SILANE DEMAND FOR A MONOLAYER ON SILICA FILLER

The three lines annotated below are

(A) M = m S W / (Nₐ s)
(B) S = 6 / (D d)
(C) M = 6 m W / (Nₐ s D d)

M is the mass of silane that gives one monolayer on a filler of mass m. S is the specific surface of the filler, in area per mass. W is the molar mass of the silane, Nₐ the Avogadro constant, and s the area of filler surface per silane molecule in the finished layer. D is the density of a filler particle and d its diameter. Line A holds for any particle shape. Lines B and C hold for smooth spheres of one diameter whose whole surface the silane can reach.

Comment 1. At "S" in line A: which area is counted

S is the area that the silane can reach, divided by the filler mass. The area of the whole batch is then

A = m S.

This step requires that the areas of the particles add. They do if the particles lie apart, so that the silane reaches the whole surface of each. Where particles touch or are fused over a neck, the area that the silane cannot reach has to be left out of S.

Comment 2. At "s" in line A: a share of the surface, not the size of a molecule

Let the finished layer hold N molecules on the area A. The definition of s is

s = A / N, so N = A / s = m S / s.

The gaps between molecules belong to s. If the molecule itself has a footprint f, and the footprints cover a fraction θ of the surface without overlap, then N f = θ A, and therefore s = f/θ. Putting the bare footprint f in place of s would raise the calculated demand by the factor 1/θ.

N has to be a whole number on each particle. Rounding changes the count by less than one molecule per particle, which is a relative change below s divided by the area of that particle.

Comment 3. At "W / Nₐ" in line A: from a count to a mass

One mole holds Nₐ molecules and has the mass W, so one molecule has the mass W/Nₐ. Multiplying by the count of comment 2 gives

M = N W / Nₐ = m S W / (Nₐ s),

which is line A. The units confirm the arrangement: m S is an area, m S/s is a pure number, and W/Nₐ is a mass.

The same line can be read as a quotient of two areas per mass. Define the covering power of the silane as

K = Nₐ s / W,

the area that a unit mass of silane covers with one layer. Then M = m S / K. The filler supplies the area m S, and each unit mass of silane covers K of it.

Line A also assumes that every molecule weighed in ends in the layer. If a fraction y of them does so, the mass to weigh in is M/y.

Comment 4. At "W": the molecule on the balance

W belongs to the compound that is weighed. For aminopropyl triethoxysilane, H₂N–(CH₂)₃–Si(OC₂H₅)₃, the atoms are counted group by group:

amino group: 1 N, 2 H
propylene chain: 3 C, 6 H
silicon: 1 Si
three ethoxy groups: 6 C, 15 H, 3 O

The sum is C₉H₂₃NO₃Si. With the atomic masses 1.008 u for H, 12.011 u for C, 14.007 u for N, 15.999 u for O and 28.085 u for Si, the molar mass is W = 221.37 g/mol.

The ethoxy groups count in W even if they leave during the reaction, because they are on the balance when the silane is weighed. Comment 12 follows what remains on the filler.

Comment 5. At "6" in line B: where the factor comes from

Take a sphere of diameter d. Cut its surface into rings at the polar angle u. A ring has the radius (d/2) sin u and the width (d/2) du, so the area of the sphere is

a = ∫ 2π (d/2)² sin u du, from u = 0 to π
  = 2π (d²/4) × 2
  = π d².

Cut the same sphere into flat discs at the height z above its centre. By Pythagoras' theorem, a disc has the squared radius d²/4 − z², so the volume is

v = ∫ π (d²/4 − z²) dz, from z = −d/2 to d/2
  = π (d³/4 − d³/12)
  = π d³/6.

The mass of the particle is D v. Area divided by mass gives

S = π d² / (D π d³/6) = 6 / (D d),

which is line B. For a batch of equal spheres, numerator and denominator are both multiplied by the number of particles, which cancels. The factor 6 belongs to the diameter; written with the radius r = d/2, the same result is S = 3/(D r).

Comment 6. At "D" in line B: particle density, not powder density

D is the mass of a particle divided by the volume inside its outer surface. The density of the poured powder is a different quantity, because its volume includes the voids between particles. If the particles fill a fraction p of the poured volume, the powder density is p D. Using it in line B would give 6/(p D d), which is too large by the factor 1/p.

Comment 7. At "d" in line C: two opposite trends

Inserting line B into line A gives line C. At fixed m, W, s and D the demand is proportional to 1/d. The exponent is the result of two counts.

Molecules per particle: π d²/s, which grows as d².
Particles in the mass m: 6 m/(π D d³), which falls as 1/d³.

The product is 6 m/(D s d). A smaller particle needs less silane, but the batch contains more particles, and the second effect is stronger by one power of d. Halving d at fixed m doubles M.

The condition of fixed s matters. If a change of particle size came with a change of surface chemistry that altered s, M would follow 1/(s d) instead.

Comment 8. At "smooth spheres": the direction of the error

Suppose that the surface is rough and has R times the area of the smooth sphere of the same volume. Then S = 6R/(D d), and the demand rises by the factor R.

For other shapes, let d be the diameter of the sphere with the same volume as the particle. The isoperimetric theorem states that, among bodies of given volume, the sphere has the least surface. Hence R ≥ 1, and for solid particles of equal volume line B is a lower bound on the outer area per mass. Line C is correspondingly a lower bound on the demand if the whole outer surface is to be covered at the given s.

Comment 9. At "d" in line B: which mean a mixture of sizes needs

Let a batch of smooth spheres contain nᵢ particles of diameter dᵢ, all of density D. Areas add and masses add, so

S = Σ nᵢ π dᵢ² / Σ nᵢ D π dᵢ³/6 = (6/D) × Σ nᵢ dᵢ² / Σ nᵢ dᵢ³.

Line B therefore keeps its form if d is replaced by the Sauter mean diameter

d₃₂ = Σ nᵢ dᵢ³ / Σ nᵢ dᵢ².

Now let wᵢ = nᵢ dᵢ³ / Σ nⱼ dⱼ³ be the mass fraction of size i. The sum for S becomes

1/d₃₂ = Σ wᵢ/dᵢ.

The quantity to average over mass is 1/d, not d. To compare the two averages, multiply them and collect the terms in pairs:

(Σ wᵢ dᵢ)(Σ wⱼ/dⱼ) = 1 + Σ wᵢ wⱼ (dᵢ − dⱼ)²/(dᵢ dⱼ), the last sum over pairs i < j.

This follows from dᵢ/dⱼ + dⱼ/dᵢ = 2 + (dᵢ − dⱼ)²/(dᵢ dⱼ) and from (Σ wᵢ)² = 1. Every term of the last sum is zero or positive. So 1/d₃₂ is at least 1/(Σ wᵢ dᵢ), and inserting the mass-mean diameter in line C gives a demand that is too small unless all sizes are equal.

Comment 10. At "d" again: a median diameter with a known spread

Let d₅₀ be the mass median, the diameter below which half of the filler mass lies. Assume a log-normal mass distribution: x = ln(d/d₅₀) has a normal distribution with mean 0 and standard deviation σ. By comment 9,

1/d₃₂ = (1/d₅₀) ∫ e^(−x) e^(−x²/(2σ²)) dx / (σ√(2π)), from −∞ to ∞.

Complete the square in the exponent:

−x − x²/(2σ²) = σ²/2 − (x + σ²)²/(2σ²).

The remaining Gaussian integrates to 1 after division by σ√(2π), which leaves

1/d₃₂ = e^(σ²/2) / d₅₀.

With the median in place of d, line C must therefore be multiplied by e^(σ²/2). For σ = 0 the factor is 1 and line C is recovered.

Comment 11. At "s" again: curvature of the particle

Line C uses an area s measured on the silica surface. Suppose instead that the packing is fixed at a height t above the silica, and that s is the area per molecule there. The molecules then share a sphere of diameter d + 2t, and their number per particle is π(d + 2t)²/s. Relative to line C the demand gains the factor

(1 + 2t/d)² = 1 + 4t/d + 4t²/d².

The demand is then no longer a pure power of d. Its local exponent is

d(ln M)/d(ln d) = −1 − 4t/(d + 2t),

which tends to −1 when t/d tends to 0.

Comment 12. At "M": the demand is not the mass gained by the filler

M is what is weighed in. The reaction releases ethanol and exchanges water, so the dried filler gains a different mass. Take the following model of the reaction. All three ethoxy groups of a molecule hydrolyse:

Si–OC₂H₅ + H₂O → Si–OH + C₂H₅OH.

The resulting silanol groups then condense:

Si–OH + HO–Si → Si–O–Si + H₂O.

Let each molecule form, on average, α bonds to the silica and β bonds to neighbouring silane molecules, with α + β ≤ 3. Hydrolysis takes up three water molecules. A bond to the silica returns one. A bond between neighbours also returns one, but two silane molecules share it, so each is credited with one half. If ethanol and free water are removed by drying, the retained molar mass per silane molecule is

G = W + (3 − α − β/2) W(H₂O) − 3 W(C₂H₅OH).

For the assumed case α = 1 and β = 2 this becomes

G = W + W(H₂O) − 3 W(C₂H₅OH) = 101.2 g/mol.

A count of atoms on the surface confirms it. The filler gains one Si, one aminopropyl group C₃H₈N and one O, the last as two halves of shared oxygen bridges, and it loses one H from its own silanol group. The sum of these masses is the same G.

In the case α = 1 and β = 2, the mass gain of the dried filler is less than half of the weighed mass. Reading the mass gain of the dried filler as M would thus underestimate the silane demand by the factor G/W. The case α = 1 also requires at least one surface silanol group per area s.

Comment 13. At "m": from filler to underfill

Let an underfill of volume V contain the volume fraction φ of filler. The filler mass is m = φ D V, and line C becomes

M = 6 φ V W / (Nₐ s d).

The particle density has cancelled, because the filler area per volume of underfill is 6φ/d. If a design for a fine gap of height g fixes the particle size as d = g/k with a chosen number k, then M = 6 k φ V W/(Nₐ s g). At fixed k, φ, V, W and s, the silane demand varies as the inverse of the gap height.

NUMERICAL ILLUSTRATION

A batch of 1 kg of silica filler for a fine-gap underfill is to receive one monolayer of aminopropyl triethoxysilane. The particles are modelled as smooth, fully accessible spheres of the single diameter d = 500 nm. The particle density D = 2.2 g/cm³ and the area per molecule s = 0.4 nm² are assumed, so the results belong to this model.

Specific surface, from line B:
S = 6/(D d) = 5.45 m²/g.

Number of silane molecules, from comment 2:
N = m S/s = 1.36 × 10²².

Silane demand, from line A with the molar mass of comment 4:
M = N W/Nₐ = 5.01 g,
which is 0.501 % of the filler mass.

The covering power gives the same answer by the other route. One gram of the silane covers K = Nₐ s/W = 1090 m², and the batch offers m S = 5450 m². Their quotient is again 5.01 g.

If s applied at an assumed height t = 0.5 nm above the silica, the factor of comment 11 would raise the demand by 0.400 %. With the reaction model of comment 12 and its case α = 1 and β = 2, the dried filler would gain 2.29 g, while the mass of silane to weigh in for line A remains 5.01 g.

Particle diameter d is varied in the plot of the silane demand M and the mass gain of the dried filler, with m = 1 kg, D = 2.2 g/cm³, s = 0.4 nm², α = 1 and β = 2 held fixed. Both masses fall as 1/d, which gives parallel straight lines on the logarithmic axes. The mass gain lies below the demand by the same factor G/W at every diameter.

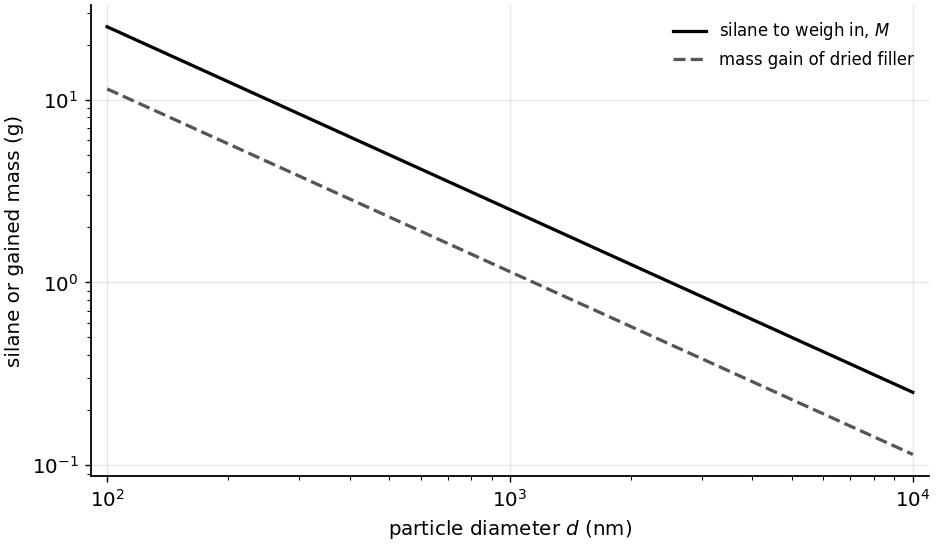

